\section*{Strong error of the Euler--Maruyama scheme and the Milstein correction}

\subsection*{Statement}

Let $W(t)$ be a standard Wiener process and let $X(t)$ solve the scalar It\^o equation
\begin{equation}\label{sde}
dX=a(X)\,dt+b(X)\,dW,\qquad X(0)=x_0,\qquad 0\le t\le T,
\end{equation}
with a fixed number $x_0$. A prime denotes $d/dx$, and $c=bb'$. The functions $a$, $b$ and $c$ are taken to be smooth, with bounded derivatives of every order from the first upward. They are therefore Lipschitz continuous and grow at most linearly.

The grid is $t_n=nh$ with $h=T/N$, and $X_n=X(t_n)$. The increments $\Delta W_n=W(t_{n+1})-W(t_n)$ are independent Gaussian variables of mean zero and variance $h$, taken from the same path that drives $X$. The expectation is $E$, the expectation conditional on the path up to $t_n$ is $E_n$, and $\|U\|=(E\,U^2)^{1/2}$. The letter $C$ denotes constants that are independent of $h$ and $n$ and may change from line to line. Order symbols refer to $h\to0$ at fixed $T$.

A scheme is a recursion $Y_{n+1}=Y_n+\Phi(Y_n,\Delta W_n)$ with $Y_0=x_0$. The Euler--Maruyama, Milstein and Heun steps are
\begin{align}
\Phi_E(x,w)&=a(x)h+b(x)w,\label{euler}\\
\Phi_M(x,w)&=a(x)h+b(x)w+\tfrac12c(x)(w^2-h),\label{milstein}\\
\Phi_H(x,w)&=\tfrac12[a(x)+a(\bar x)]h+\tfrac12[b(x)+b(\bar x)]w,\label{heun}
\end{align}
where $\bar x=x+\Phi_E(x,w)$ is the predictor. A scheme has \emph{strong order} $p$ if $\|X(T)-Y_N\|\le Ch^p$. It has \emph{weak order} $p$ if $|Ef(X(T))-Ef(Y_N)|\le Ch^p$ for every smooth $f$ that, with each of its derivatives, is polynomially bounded.

\begin{enumerate}
\item The Euler--Maruyama scheme has strong order $1/2$, and the Milstein scheme has strong order $1$.
\item Both schemes have weak order $1$.
\item The Heun scheme converges, with strong order $1$, to the solution $X^S$ of the Stratonovich equation
\begin{equation}\label{strat}
dX^S=a\,dt+b\circ dW=\left(a+\tfrac12c\right)dt+b\,dW .
\end{equation}
The second form is the standard conversion to an It\^o equation.
\item For geometric Brownian motion, $a=\mu x$ and $b=\sigma x$ with $\sigma>0$ and $x_0\ne0$, the relative root-mean-square (rms) error $\epsilon=\|X(T)-Y_N\|/\|X(T)\|$ is, to leading order in $h$,
\begin{equation}\label{epsE}
\epsilon_E\simeq\sigma^2\sqrt{\frac{Th}{2}}
\end{equation}
for Euler--Maruyama and
\begin{equation}\label{epsM}
\epsilon_M\simeq Kh,\qquad
K^2=\mu^2T^2\left(\frac{\mu}{2}+\sigma^2\right)^2+\sigma^2T\left(\mu^2+\frac{\sigma^4}{6}\right)
\end{equation}
for Milstein. Both schemes give the mean with the same relative bias,
\begin{equation}\label{bias}
\beta=\frac{E\,Y_N}{E\,X(T)}-1=-\tfrac12\mu^2Th+O(h^2).
\end{equation}
\end{enumerate}

Geometric Brownian motion has $c=\sigma^2x$ and satisfies the premises. Statement 4 with $\mu\neq0$ therefore shows that none of the orders in statements 1 and 2 can be raised for this class of equations.

\subsection*{First derivation: It\^o--Taylor expansion and error propagation}

\paragraph{Expansion of one step.}
Define the operators $L_0=a\,\partial_x+\tfrac12b^2\partial_x^2$ and $L_1=b\,\partial_x$. For a smooth function $\varphi$ and $t\ge t_n$, It\^o's formula reads
\begin{equation}\label{ito}
\varphi(X(t))=\varphi(X_n)+\int_{t_n}^{t}L_0\varphi\,d\tau+\int_{t_n}^{t}L_1\varphi\,dW ,
\end{equation}
with the integrands evaluated along $X$. Write $I_{j\dots k}[\varphi]$ for the iterated integral of $\varphi(X)$ over the step from $t_n$ to $t_{n+1}$. An index $0$ stands for an integration over time, an index $1$ for one over $W$, and the innermost integration is listed first. Equation \eqref{sde} is then $X_{n+1}=X_n+I_0[a]+I_1[b]$.

Apply \eqref{ito} to $a$ and to $b$ inside these integrals. Among the new terms is $I_{11}[L_1b]=I_{11}[c]$, and in it apply \eqref{ito} once more, to $c$. The result is
\begin{equation}\label{taylor}
X_{n+1}=X_n+a(X_n)h+b(X_n)\Delta W_n+c(X_n)I_{11}[1]+\rho_n ,
\end{equation}
with the remainder
\begin{equation}\label{rho}
\rho_n=I_{00}[L_0a]+I_{10}[L_1a]+I_{01}[L_0b]+I_{011}[L_0c]+I_{111}[L_1c].
\end{equation}
It\^o's formula for $(W(t)-W(t_n))^2$ gives the double integral:
\begin{equation}\label{I11}
I_{11}[1]=\int_{t_n}^{t_{n+1}}[W(\tau)-W(t_n)]\,dW(\tau)=\tfrac12\left(\Delta W_n^2-h\right).
\end{equation}
Thus \eqref{taylor} without $\rho_n$ is the Milstein step, and dropping $I_{11}[1]$ as well leaves the Euler--Maruyama step. From $E\,\Delta W_n^4=3h^2$ and the vanishing of the odd moments, $I_{11}[1]$ has mean zero, has mean square $h^2/2$, and is orthogonal to $\Delta W_n$.

For Lipschitz coefficients, all moments of $X(t)$ are bounded on $[0,T]$ by the standard existence theorem. The integrands in \eqref{rho} grow at most polynomially, so their norms are bounded too. Each time integration multiplies a bound on the norm by $h$, by Minkowski's inequality. Each integration over $W$ multiplies it by $h^{1/2}$, by the It\^o isometry. The five terms of \eqref{rho} thus have norms of order $h^2$, $h^{3/2}$, $h^{3/2}$, $h^2$ and $h^{3/2}$. The last four contain an It\^o integral and have zero conditional mean. Hence
\begin{equation}\label{rhobound}
\|\rho_n\|\le Ch^{3/2},\qquad \|E_n\rho_n\|\le Ch^2 .
\end{equation}

\paragraph{From local to global error.}
Let $\Phi$ be $\Phi_E$ or $\Phi_M$. Let $Z_n$ be a square-integrable sequence, determined by the path up to $t_n$, that starts at $x_0$ and obeys the scheme up to a defect $\delta_n$:
\begin{equation}\label{defect}
\begin{gathered}
Z_{n+1}=Z_n+\Phi(Z_n,\Delta W_n)+\delta_n,\\
\|\delta_n\|\le Ch^{p+1/2},\qquad \|E_n\delta_n\|\le Ch^{p+1}.
\end{gathered}
\end{equation}
We show that $\|Z_n-Y_n\|\le Ch^p$ for all $n\le N$. The difference $e_n=Z_n-Y_n$ obeys $e_{n+1}=e_n+D_n+\delta_n$, where $D_n=\Phi(Z_n,\Delta W_n)-\Phi(Y_n,\Delta W_n)$. The Lipschitz bounds on $a$, $b$ and $c$, with the moments of $\Delta W_n$, give $|E_nD_n|\le Ch|e_n|$ and $E_nD_n^2\le Che_n^2$. Since $e_n$ is known at $t_n$,
\begin{equation}
Ee_{n+1}^2=Ee_n^2+2E[e_nE_nD_n]+2E[e_nE_n\delta_n]+E(D_n+\delta_n)^2 .
\end{equation}
The second term on the right is at most $Ch\,Ee_n^2$. By the Cauchy--Schwarz inequality the third is at most $C\|e_n\|h^{p+1}$, which is bounded by $Ch\,Ee_n^2+Ch^{2p+1}$. The fourth is at most $2ED_n^2+2E\delta_n^2$ and obeys the same bound. Therefore
\begin{equation}
Ee_{n+1}^2\le(1+Ch)\,Ee_n^2+Ch^{2p+1}.
\end{equation}
Iteration from $e_0=0$, with $(1+Ch)^N\le e^{CT}$, gives
\begin{equation}\label{global}
Ee_n^2\le CNe^{CT}h^{2p+1}=CTe^{CT}h^{2p}.
\end{equation}

Now take $Z_n=X_n$. For the Milstein scheme $\delta_n=\rho_n$, and \eqref{rhobound} gives \eqref{defect} with $p=1$. For the Euler--Maruyama scheme
\begin{equation}\label{deltaE}
\delta_n=\tfrac12c(X_n)(\Delta W_n^2-h)+\rho_n .
\end{equation}
This defect has a norm of order $h$ and the same conditional mean as $\rho_n$, so \eqref{defect} holds with $p=1/2$. Statement 1 follows.

\paragraph{The Euler--Maruyama constant.}
For geometric Brownian motion $L_0x^2=\kappa x^2$ with $\kappa=2\mu+\sigma^2$, so that $EX_n^2=x_0^2e^{\kappa t_n}$. The error obeys
\begin{equation}
e_{n+1}=(1+\mu h+\sigma\Delta W_n)\,e_n+\delta_n ,
\end{equation}
with $c(X_n)=\sigma^2X_n$ in \eqref{deltaE}. Square this equation and average. The first part of $\delta_n$ drops out of the cross term, because $\Delta W_n^2-h$ is orthogonal to $1$ and to $\Delta W_n$. By \eqref{rhobound}, the part $\rho_n$ contributes at most $C\|e_n\|h^2=O(h^{5/2})$ to the cross term. Also $E\delta_n^2=\tfrac12\sigma^4h^2EX_n^2+O(h^{5/2})$. With $V_n=Ee_n^2=O(h)$,
\begin{equation}
V_{n+1}=(1+\kappa h)V_n+\tfrac12\sigma^4h^2x_0^2e^{\kappa t_n}+O(h^{5/2}).
\end{equation}
The source of step $n$ reaches the final time multiplied by $(1+\kappa h)^{N-1-n}$. Since $(1+\kappa h)^{N-1-n}e^{\kappa t_n}=e^{\kappa T}[1+O(h)]$, all $N$ steps contribute equally at leading order:
\begin{equation}
V_N=\tfrac12\sigma^4Th\,x_0^2e^{\kappa T}+O(h^{3/2}).
\end{equation}
Division by $EX(T)^2=x_0^2e^{\kappa T}$ gives \eqref{epsE}.

\paragraph{Moments of the iterates.}
Each of the steps \eqref{euler}--\eqref{heun} has the form $\Phi=b(x)w+r$ with $|r|\le C(1+|x|)(h+w^2)$. For the Heun step this follows from the Lipschitz bounds on $a(\bar x)-a(x)$ and $b(\bar x)-b(x)$. Consequently $|E\Phi|\le C(1+|x|)h$, and $E|\Phi|^j\le C(1+|x|)^jh$ for $j\ge2$. The binomial expansion of $(x+\Phi)^{2k}$ then gives, for each positive integer $k$,
\begin{equation}
E_n\left(1+Y_{n+1}^{2k}\right)\le(1+Ch)\left(1+Y_n^{2k}\right).
\end{equation}
The moments of the iterates of all three schemes are therefore bounded independently of $h$ and $n$.

\paragraph{Weak order.}
Let $u(t,x)$ be the expectation of $f(X(T))$ given $X(t)=x$. Under the premises on $a$, $b$ and $f$, Kolmogorov's theorem states that $u$ is smooth, has polynomially bounded derivatives, and solves $\partial_tu+L_0u=0$ with $u(T,x)=f(x)$. The weak error is the telescoping sum
\begin{equation}\label{tele}
Ef(Y_N)-Ef(X(T))=\sum_{n=0}^{N-1}E\left[u(t_{n+1},Y_{n+1})-u(t_n,Y_n)\right].
\end{equation}
At fixed $x$, both $\Phi_E$ and $\Phi_M$ have the moments
\begin{equation}
E\Phi=ah,\quad E\Phi^2=b^2h+O(h^2),\quad E\Phi^3=O(h^2),\quad E\Phi^4=O(h^2).
\end{equation}
Taylor's formula in $\Phi$, with a remainder of fourth order, gives $Eu(t_{n+1},x+\Phi)=u+hL_0u+O(h^2)$, where the right side is taken at $(t_{n+1},x)$. Taylor's formula in time gives $u(t_n,x)=u-h\,\partial_tu+O(h^2)$ at the same point. By the backward equation the two expressions differ by $O(h^2)$, with a coefficient polynomially bounded in $x$. The moments of $Y_n$ are bounded, so each of the $N$ terms of \eqref{tele} is $O(h^2)$ and the sum is $O(h)$. This is statement 2.

\paragraph{The Heun limit.}
Expand $a(\bar x)$ and $b(\bar x)$ about $x$ in \eqref{heun}, counting $w$ as of order $h^{1/2}$:
\begin{equation}\label{heunexp}
\Phi_H=ah+bw+\tfrac12cw^2+\left[\tfrac12(a'b+ab')hw+\tfrac14b^2b''w^3\right]+\tilde r .
\end{equation}
Here $|\tilde r|$ is at most $h^2+w^4$ times a polynomial in $|x|$. The first three terms can be regrouped as
\begin{equation}
\left(a+\tfrac12c\right)h+bw+\tfrac12c(w^2-h),
\end{equation}
which is the Milstein step for the It\^o form of \eqref{strat}. The bracket in \eqref{heunexp} is odd in $w$, so it has zero mean, and its norm is of order $h^{3/2}$. The norm of $\tilde r$ is of order $h^2$. The Heun iterates, whose moments are bounded, thus satisfy \eqref{defect} with $p=1$ relative to this Milstein scheme, and by \eqref{global} they lie within $Ch$ of its iterates in norm. The drift $a+c/2$ satisfies the premises, so by statement 1 those iterates lie within $Ch$ of $X^S$. The triangle inequality gives statement 3.

\subsection*{Second derivation: products of Gaussian factors}

\paragraph{Reduction to one step.}
For $a=\mu x$ and $b=\sigma x$, the It\^o and Stratonovich solutions are the explicit functions
\begin{equation}\label{solutions}
X(t)=x_0e^{(\mu-\sigma^2/2)t+\sigma W(t)},\qquad X^S(t)=x_0e^{\mu t+\sigma W(t)} .
\end{equation}
Put $m=\mu h$, $s=\sigma^2h$ and $z=m+\sigma w$, where $w$ is the increment of one step. In that step $X$ is multiplied by $R=e^{z-s/2}$ and $X^S$ by $R_S=e^z$. The three schemes multiply $Y_n$ by
\begin{equation}
R_E=1+z,\qquad R_M=1+z+\tfrac12\sigma^2(w^2-h),\qquad R_H=1+z+\tfrac12z^2 .
\end{equation}
Factors of different steps are independent and identically distributed, so the expectation of a product over $N$ steps is the $N$th power of a one-step expectation. For a scheme with factor $R_*$ define
\begin{equation}
A=\frac{E[RR_*]}{ER^2},\qquad B=\frac{ER_*^2}{ER^2}.
\end{equation}
For the Heun scheme, replace $R$ by $R_S$ here and measure the error against $X^S$. Expanding the square in the definition of $\epsilon$ gives, for every $N$,
\begin{equation}\label{closed}
\epsilon^2=1-2A^N+B^N .
\end{equation}
For $h$ small enough that $A>0$, set $d=\ln B-2\ln A$ and rearrange:
\begin{equation}\label{split}
\epsilon^2=\left(1-A^N\right)^2+A^{2N}\left(e^{Nd}-1\right).
\end{equation}

\paragraph{The one-step integrals.}
Completing the square in the Gaussian density gives, for any polynomial $F$,
\begin{equation}\label{shift}
E\left[e^{\sigma w-s/2}F(w)\right]=E\,F(w+\sigma h).
\end{equation}
The same operation gives $ER^2=e^{2m+s}$ and $ER_S^2=e^{2m+2s}$. The shift in \eqref{shift} moves the mean of $z$ from $m$ to $m+s$ and leaves its variance $s$ unchanged. It also gives $w^2-h$ the mean $\sigma^2h^2$. Hence
\begin{equation}
\begin{aligned}
E[RR_E]&=e^m(1+m+s),\\
E[RR_M]&=e^m\left(1+m+s+\tfrac12s^2\right),\\
E[R_SR_H]&=e^{m+s/2}\left[1+m+\tfrac32s+\tfrac12(m+s)^2\right].
\end{aligned}
\end{equation}
The orthogonality of $1$, $w$ and $w^2-h$ gives
\begin{equation}
ER_E^2=(1+m)^2+s,\qquad ER_M^2=(1+m)^2+s+\tfrac12s^2 .
\end{equation}
For the Heun factor, $R_H^2=1+2z+2z^2+z^3+z^4/4$ is averaged with $Ez=m$, $Ez^2=m^2+s$, $Ez^3=m^3+3ms$ and $Ez^4=m^4+6m^2s+3s^2$. This yields $ER_H^2=1+2m+2s+q_H$, where
\begin{equation}
q_H=2m^2+3ms+\tfrac34s^2+m^3+\tfrac32m^2s+\tfrac14m^4 .
\end{equation}

All six ratios $A$ and $B$ have the form $e^{-v}(1+v+q)$ with $v=O(h)$ and $q=O(h^2)$. Their logarithms follow from
\begin{equation}\label{log}
\ln\left[e^{-v}(1+v+q)\right]=q-\tfrac12v^2-vq+\tfrac13v^3+O(h^4).
\end{equation}
The table lists $v$, $q$ and the term of order $h^2$ in each logarithm.
\begin{center}
\begin{tabular}{llll}
\hline
Ratio & $v$ & $q$ & Logarithm at order $h^2$\\
\hline
$A_E$ & $m+s$ & $0$ & $-(m+s)^2/2$\\
$B_E$ & $2m+s$ & $m^2$ & $-m^2-2ms-s^2/2$\\
$A_M$ & $m+s$ & $s^2/2$ & $-m^2/2-ms$\\
$B_M$ & $2m+s$ & $m^2+s^2/2$ & $-m^2-2ms$\\
$A_H$ & $m+3s/2$ & $(m+s)^2/2$ & $-ms/2-5s^2/8$\\
$B_H$ & $2m+2s$ & $q_H$ & $-ms-5s^2/4$\\
\hline
\end{tabular}
\end{center}

\paragraph{Strong errors.}
For each scheme $N\ln A=O(h)$. The first term of \eqref{split} is therefore $O(h^2)$, and the factor $A^{2N}$ is $1+O(h)$. The strong order is decided by $d$.

For Euler--Maruyama the table gives $d=s^2/2+O(h^3)$, so that
\begin{equation}
\epsilon_E^2=\tfrac12Ns^2+O(h^2)=\tfrac12\sigma^4Th+O(h^2),
\end{equation}
which is \eqref{epsE}.

For Milstein the terms of order $h^2$ cancel in $d$. The third-order terms of \eqref{log} leave
\begin{equation}
\begin{aligned}
d&=-(2m+s)\left(m^2+\tfrac12s^2\right)+\tfrac13(2m+s)^3\\
&\quad+(m+s)s^2-\tfrac23(m+s)^3+O(h^4)\\
&=m^2s+\tfrac16s^3+O(h^4).
\end{aligned}
\end{equation}
Both terms of \eqref{split} now enter at order $h^2$:
\begin{equation}
\epsilon_M^2=N^2\left(\tfrac12m^2+ms\right)^2+N\left(m^2s+\tfrac16s^3\right)+O(h^3).
\end{equation}
Inserting $N=T/h$, $m=\mu h$ and $s=\sigma^2h$ gives \eqref{epsM}.

For Heun the terms of order $h^2$ cancel in $d$ as well. Thus $Nd=O(h^2)$, and the error against $X^S$ is $O(h)$. By \eqref{solutions}, $X^S(T)=e^{\sigma^2T/2}X(T)$. Measured against the It\^o solution with the same $\mu$, the relative rms error of the Heun scheme therefore tends to the nonzero value $e^{\sigma^2T/2}-1$.

\paragraph{Weak errors.}
Since $ER_E=ER_M=1+m$ and $ER=e^m$, both schemes have
\begin{equation}\label{biasclosed}
\beta=(1+m)^Ne^{-Nm}-1 ,
\end{equation}
and $\ln(1+m)-m=-m^2/2+O(h^3)$ gives \eqref{bias}. For a positive integer $k$, the Gaussian integral gives $ER^k=\exp[km+k(k-1)s/2]$. The moments $ER_E^k$ and $ER_M^k$ are polynomials in $h$, because odd powers of $w$ average to zero. Both begin with $1+km+k(k-1)s/2$, since the Milstein term has mean zero and enters products with $w$ or with itself at order $h^2$ or higher after averaging. The ratio of either moment to $ER^k$ is $1+O(h^2)$, and its $N$th power is $1+O(h)$. Both schemes thus have weak order $1$ for every polynomial $f$.

\subsection*{What each route assumes}

Both routes take one variable, one Wiener process, coefficients without explicit time dependence, a fixed initial value and a uniform grid on a fixed interval. For the strong error, both drive the scheme and the solution with the same path.

The first route assumes the stated smoothness and derivative bounds for $a$, $b$ and $c$. It uses It\^o's formula, the It\^o isometry and the moment bounds on $X$ to estimate one step, and the Lipschitz bounds to propagate the error. Its weak estimate uses Kolmogorov's backward equation, and its identification of the Heun limit uses the conversion rule in \eqref{strat}. It needs no explicit solution. It proves statements 1 to 3 for the whole class of coefficients, and the constant in \eqref{epsE} for geometric Brownian motion.

The second route assumes the linear coefficients $a=\mu x$ and $b=\sigma x$ and takes the solutions \eqref{solutions} as known. From there it uses the independence of the increments, Gaussian integrals and the logarithmic series, with no stochastic integral or propagation inequality. It proves statements 1 to 3 for geometric Brownian motion, with polynomial test functions in statement 2, and all of statement 4. It also gives the errors \eqref{closed} and \eqref{biasclosed} at finite step size.

\subsection*{Example: a model laser near threshold}

Consider a single-mode model of a GaAs vertical-cavity surface-emitting laser. The model has a constant mean gain rate $G$, a photon lifetime $\tau_p$, no gain saturation and no spontaneous-emission source. Its photon number $S$ obeys the rate equation
\begin{equation}
\frac{dS}{dt}=[g+\sigma\xi(t)]\,S,\qquad g=G-\frac{1}{\tau_p},
\end{equation}
where $\sigma\xi(t)$ is a gain fluctuation with continuous paths. Ordinary calculus gives $S=S_0\exp(gt+\sigma\int_0^t\xi\,d\tau)$. Define the white-noise limit by replacing the integral of $\xi$ with $W(t)$. By \eqref{solutions}, $S$ is then the Stratonovich solution with drift coefficient $g$, which equals the It\^o solution with
\begin{equation}
\mu=g+\tfrac12\sigma^2 .
\end{equation}
The Heun scheme must therefore be run with $g$, and the other two schemes with $\mu$.

The assumed parameters are $\tau_p=2$ ps, an excess over threshold $G\tau_p-1=0.1\,\%$, a noise strength $\sigma^2=0.6$ ns$^{-1}$ and an initial photon number $S_0=100$. The results below belong to this model. The rates are $g=0.50$ ns$^{-1}$ and $\mu=0.80$ ns$^{-1}$. For a run of length $T=2$ ns, \eqref{epsM} gives $K=1.84$ ns$^{-1}$. The table compares the errors from \eqref{closed} with their leading-order forms and lists the bias \eqref{biasclosed}, all in per cent.
\begin{center}
\begin{tabular}{cccccc}
\hline
$h$ (ps) & $\epsilon_E$ & $\sigma^2\sqrt{Th/2}$ & $\epsilon_M$ & $Kh$ & $\beta$\\
\hline
$100$ & $23.6$ & $19.0$ & $15.5$ & $18.4$ & $-5.90$\\
$10$ & $6.24$ & $6$ & $1.81$ & $1.84$ & $-0.635$\\
$1$ & $1.91$ & $1.90$ & $0.184$ & $0.184$ & $-0.0639$\\
\hline
\end{tabular}
\end{center}

For a target error $\epsilon=1\,\%$, the leading-order forms require $h=2\epsilon^2/(\sigma^4T)=0.278$ ps with Euler--Maruyama and $h=\epsilon/K=5.42$ ps with Milstein. The numbers of steps differ by a factor of $19.5$.

On logarithmic axes the errors approach straight lines of slope $1/2$ for Euler--Maruyama and $1$ for Milstein, so the gap between the schemes widens as the step shrinks. The figure shows the exact errors \eqref{closed} and their leading-order forms against $h$, for $\mu=0.80$ ns$^{-1}$, $\sigma^2=0.6$ ns$^{-1}$ and $T=2$ ns. The leading-order forms are accurate at the two marked steps that meet the target, but at the largest steps they underestimate the Euler--Maruyama error and overestimate the Milstein error.

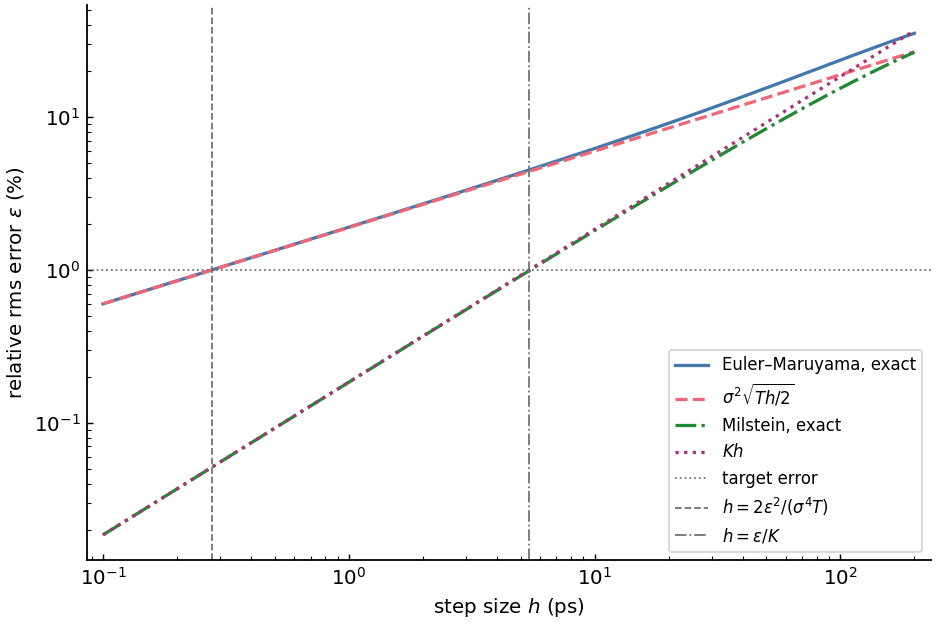

To express the errors as powers, count all cavity loss as output and set the photon energy equal to the GaAs band gap, $E_g=1.42$ eV (compiled value at $300$ K, Wing 2021). The power is then $P=E_gS/\tau_p$. At time $T$ its mean is $E_gS_0e^{\mu T}/\tau_p=0.0563$ mW and its rms value is $E_gS_0e^{\kappa T/2}/\tau_p=0.103$ mW. With $h=1$ ps the rms error of the computed power is $0.00196$ mW for Euler--Maruyama and $1.89 \times 10^{-4}$ mW for Milstein. A Heun scheme run with $\mu$ in place of $g$ converges instead to a power that is too large on each path by the factor $e^{\sigma^2T/2}=1.82$.